\section{Gas-phase concentration polarisation of a reversible solid oxide cell}

\textbf{Conventions.} The current density $i$ is positive in fuel-cell operation and negative in electrolysis. In each porous electrode $z$ runs from the gas channel ($z=0$, superscript 0) to the electrolyte (superscript $*$), and a molar flux $N_k$ is positive towards the electrolyte. The gases are ideal, the cell is isothermal and in steady state, and the electrode reactions run at the electrolyte surface only. The indices H, W, N and O stand for H$_2$, H$_2$O, N$_2$ and O$_2$. The channel pressure is $p$ on both sides.

\subsection*{Problem 1: From current to fluxes and voltage}

The fuel electrode converts H$_2$ and oxide ions into H$_2$O and electrons. Find the gas fluxes at current density $i$, and the voltage lost because the gas at the electrolyte differs from the gas in the channel.

\textbf{Solution.} Each H$_2$ molecule delivers two electrons and leaves one H$_2$O; each O$_2$ molecule takes up four electrons. Faraday's law gives
\begin{equation}
N_H=-N_W=\frac{i}{2F},\qquad N_N=0,\qquad N_O=\frac{i}{4F}.
\label{flux}
\end{equation}
N$_2$ does not react, so its steady flux vanishes in both electrodes. The composition-dependent part of the Nernst voltage is $(RT/2F)\ln(p_H/p_W)+(RT/4F)\ln p_O$, with pressures in units of the standard pressure. Its value in the channel minus its value at the electrolyte is $\eta_f+\eta_a$, where
\begin{equation}
\eta_f=\frac{RT}{2F}\ln\frac{p_H^0\,p_W^*}{p_H^*\,p_W^0},\qquad
\eta_a=\frac{RT}{4F}\ln\frac{p_O^0}{p_O^*}.
\label{eta}
\end{equation}
A positive $\eta$ lowers the fuel-cell voltage. A negative $\eta$ raises the voltage needed for electrolysis by $|\eta|$.

\subsection*{Problem 2: Diffusion coefficients in the diluted fuel}

Describe the fuel electrode by the dusty-gas equations without viscous flow,
\begin{equation}
\frac{N_k}{\psi K_k}+\sum_{l\neq k}\frac{x_lN_k-x_kN_l}{\psi D_{kl}}=-\frac{1}{RT}\frac{dp_k}{dz}.
\label{dgm}
\end{equation}
Here $x_k$ is a mole fraction, $D_{kl}=D_{lk}$ a binary diffusion coefficient, $K_k$ a Knudsen coefficient and $\psi$ the porosity divided by the tortuosity. Reduce the equations for H$_2$ and H$_2$O to Fick's form.

\textbf{Solution.} Insert \eqref{flux}. For H$_2$ the sum contains $(x_W+x_H)N_H/D_{HW}$ and $x_NN_H/D_{HN}$. With $x_H+x_W=1-x_N$, and the same steps for H$_2$O,
\begin{equation}
N_k=-\frac{D_k}{RT}\frac{dp_k}{dz},\qquad
\frac{\psi}{D_k}=\frac{1}{K_k}+\frac{1-x_N}{D_{HW}}+\frac{x_N}{D_{kN}},\qquad k=H,W.
\label{deff}
\end{equation}
The two species have separate coefficients $D_H$ and $D_W$. Without N$_2$ the last term vanishes and the Knudsen and binary resistances add. From here on $x_N$ and $D_{kl}$ are held at their channel values, which makes $D_H$ and $D_W$ constant; Problem 6 tests this step.

\subsection*{Problem 3: Polarisation of the fuel electrode}

Find $\eta_f(i)$ for an electrode of thickness $L$.

\textbf{Solution.} With constant coefficients the partial pressures are linear in $z$. Integrating \eqref{deff} from $0$ to $L$ gives
\begin{equation}
p_H^*=p_H^0\left(1-\frac{i}{i_H}\right),\quad
p_W^*=p_W^0\left(1+\frac{i}{i_W}\right),\quad
i_k=\frac{2F\,p_k^0D_k}{RTL}.
\label{limits}
\end{equation}
Equation \eqref{eta} then becomes
\begin{equation}
\eta_f=\frac{RT}{2F}\ln\frac{1+i/i_W}{1-i/i_H},\qquad -i_W<i<i_H.
\label{fuel}
\end{equation}
If $D_H=D_W$, then $i_W=i_H\,p_W^0/p_H^0$, and the numerator reads $1+i\,p_H^0/(i_H\,p_W^0)$.

\subsection*{Problem 4: Polarisation of the air electrode}

The air electrode has thickness $L_a$ and holds O$_2$ and N$_2$. Its pores are taken as wide enough to drop the Knudsen terms. Find $p_O^*$.

\textbf{Solution.} With $N_N=0$, the sum of \eqref{dgm} over both gases gives $dp/dz=0$, so the total pressure is uniform. Write $D_O=\psi D_{ON}$. The O$_2$ equation is
\begin{equation}
\frac{i}{4F}\left(1-\frac{p_O}{p}\right)=-\frac{D_O}{RT}\frac{dp_O}{dz}.
\end{equation}
Thus $p-p_O$ grows exponentially with $z$ for $i>0$, and
\begin{equation}
p_O^*=p-(p-p_O^0)\exp\left(\frac{RTL_a\,i}{4F\,p\,D_O}\right).
\label{air}
\end{equation}
Setting $p_O^*=0$ gives the limiting current density of this electrode in fuel-cell operation,
\begin{equation}
i_O=\frac{4F\,p\,D_O}{RTL_a}\ln\frac{p}{p-p_O^0}.
\label{airlimit}
\end{equation}

\subsection*{Problem 5: Reversing the current}

Which gases limit the current in electrolysis, and how do the polarisations at $+i$ and $-i$ compare?

\textbf{Solution.} For $i<0$ the H$_2$ pressure at the electrolyte rises and the steam pressure falls. Steam runs out at $i=-i_W$, so the limiting magnitude is $2F\,p_W^0D_W/(RTL)$.

In \eqref{air} the exponential now lies between 0 and 1. Hence $p_O^*$ stays between $p_O^0$ and $p$ at every current density: the air electrode sets no diffusion limit in electrolysis, and
\begin{equation}
|\eta_a|<\frac{RT}{4F}\ln\frac{p}{p_O^0}\qquad(i<0).
\label{bound}
\end{equation}

For the fuel electrode, \eqref{fuel} gives
\begin{equation}
\eta_f(i)+\eta_f(-i)=\frac{RT}{2F}\ln\frac{1-i^2/i_W^2}{1-i^2/i_H^2}.
\label{asym}
\end{equation}
This is negative if $i_W<i_H$, and the polarisation is then larger in electrolysis. At $i=0$ both directions share the slope
\begin{equation}
\left.\frac{d\eta_f}{di}\right|_{0}=\frac{RT}{2F}\left(\frac{1}{i_H}+\frac{1}{i_W}\right).
\label{slope}
\end{equation}

\subsection*{Problem 6: H$_2$--H$_2$O diluted with N$_2$}

A model cell runs at 1073 K and 100000 Pa. The fuel channel holds mole fractions 0.3 of H$_2$ and 0.2 of H$_2$O, the rest being N$_2$; the air channel holds 0.21 of O$_2$ in N$_2$. The following parameters are assumed:
\begin{itemize}
\item $L=$ 1 mm, $L_a=$ 0.05 mm, and $\psi=$ 0.1 in both electrodes;
\item cylindrical fuel-electrode pores of radius $r=$ 500 nm;
\item $D_{HW}=$ 8, $D_{HN}=$ 7, $D_{WN}=$ 2.5 and $D_{ON}=$ 2 cm$^2$/s at the channel pressure and temperature.
\end{itemize}
Find the limits, the polarisations at $i=\pm$0.5 A/cm$^2$, the error from the constant coefficients, and the effect of the N$_2$ on the steam limit.

\textbf{Solution.} \emph{Coefficients.} For diffuse reflection at the wall of a long cylindrical pore,
\begin{equation}
K_k=\frac{2r}{3}\sqrt{\frac{8k_BT}{\pi m_k}}.
\end{equation}
The molecular masses 2.016 amu and 18.015 amu give $K_H=$ 11.2 cm$^2$/s and $K_W=$ 3.74 cm$^2$/s. From \eqref{deff}, $D_H=$ 0.448 cm$^2$/s and $D_W=$ 0.189 cm$^2$/s.

\emph{Limits.} Equation \eqref{limits} gives $i_H=$ 2.91 A/cm$^2$ for fuel-cell operation and $i_W=$ 0.817 A/cm$^2$ for electrolysis. The air-side limit \eqref{airlimit} is 40.8 A/cm$^2$, so H$_2$ sets the limit in fuel-cell operation. The slope \eqref{slope} is 72.5 m$\Omega$\,cm$^2$.

\emph{Polarisations.} Equations \eqref{fuel}, \eqref{air} and \eqref{eta} give:

\begin{tabular}{lcc}
 & fuel cell, $+i$ & electrolysis, $-i$\\
$\eta_f$ (mV) & 30.8 & −51.1\\
$\eta_a$ (mV) & 0.253 & −0.250\\
sum (mV) & 31.1 & −51.4
\end{tabular}

In electrolysis $|\eta_a|$ stays below 36.1 mV at any current density, by \eqref{bound}.

The current density $i$ is varied from electrolysis to fuel-cell operation in the plot of $\eta_f$, its tangent at $i=0$ and $\eta_a$, with the model cell held at 1073 K, 100000 Pa and channel mole fractions of 0.3 for H$_2$, 0.2 for H$_2$O and 0.21 for O$_2$. The fuel-electrode curve steepens towards the steam limit at −0.817 A/cm$^2$ and towards the H$_2$ limit at 2.91 A/cm$^2$, while $\eta_a$ stays close to zero throughout the plotted range.

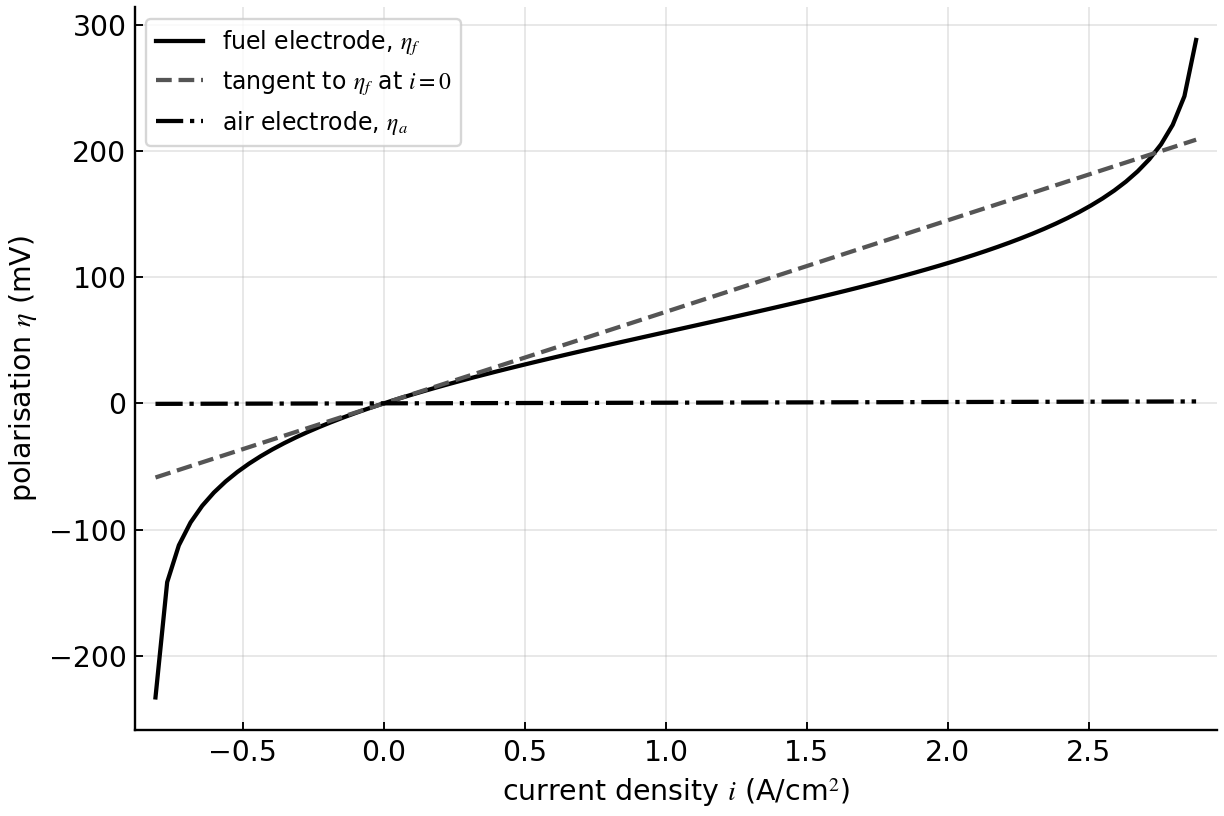

\emph{Constant coefficients.} Now let composition and pressure vary inside the fuel electrode, with $D_{kl}$ inversely proportional to pressure. Let $q_k=p_k/p$ with $p$ the channel pressure, $\zeta=z/L$ and $\lambda=RTLi/(2Fp\psi)$. With $D_{kl}$ again denoting the channel values, \eqref{dgm} becomes linear:
\begin{equation}
\begin{aligned}
\frac{dq_H}{d\zeta}&=-\lambda\left(\frac{q_H+q_W}{D_{HW}}+\frac{q_N}{D_{HN}}+\frac{1}{K_H}\right),\\
\frac{dq_W}{d\zeta}&=\lambda\left(\frac{q_H+q_W}{D_{HW}}+\frac{q_N}{D_{WN}}+\frac{1}{K_W}\right),\\
\frac{dq_N}{d\zeta}&=\lambda\left(\frac{1}{D_{HN}}-\frac{1}{D_{WN}}\right)q_N.
\end{aligned}
\end{equation}
Solving this system with a matrix exponential and inserting the pressures at $\zeta=1$ into \eqref{eta} gives $\eta_f=$ 30.9 mV at $+i$ and −51.3 mV at $-i$. Both agree with \eqref{fuel} within 1 percent.

\emph{Effect of N$_2$.} Remove the N$_2$ at fixed total pressure and fixed H$_2$:H$_2$O ratio. The fuel term of the Nernst voltage in the channel is unchanged, but $i_W$ rises to 2.21 A/cm$^2$, by a factor of 2.70. The higher steam pressure contributes a factor of 2.0; the rest comes from $D_W$, which increases because $D_{WN}<D_{HW}$. In this model, N$_2$ therefore lowers the electrolysis limit both by diluting the steam and by slowing its diffusion.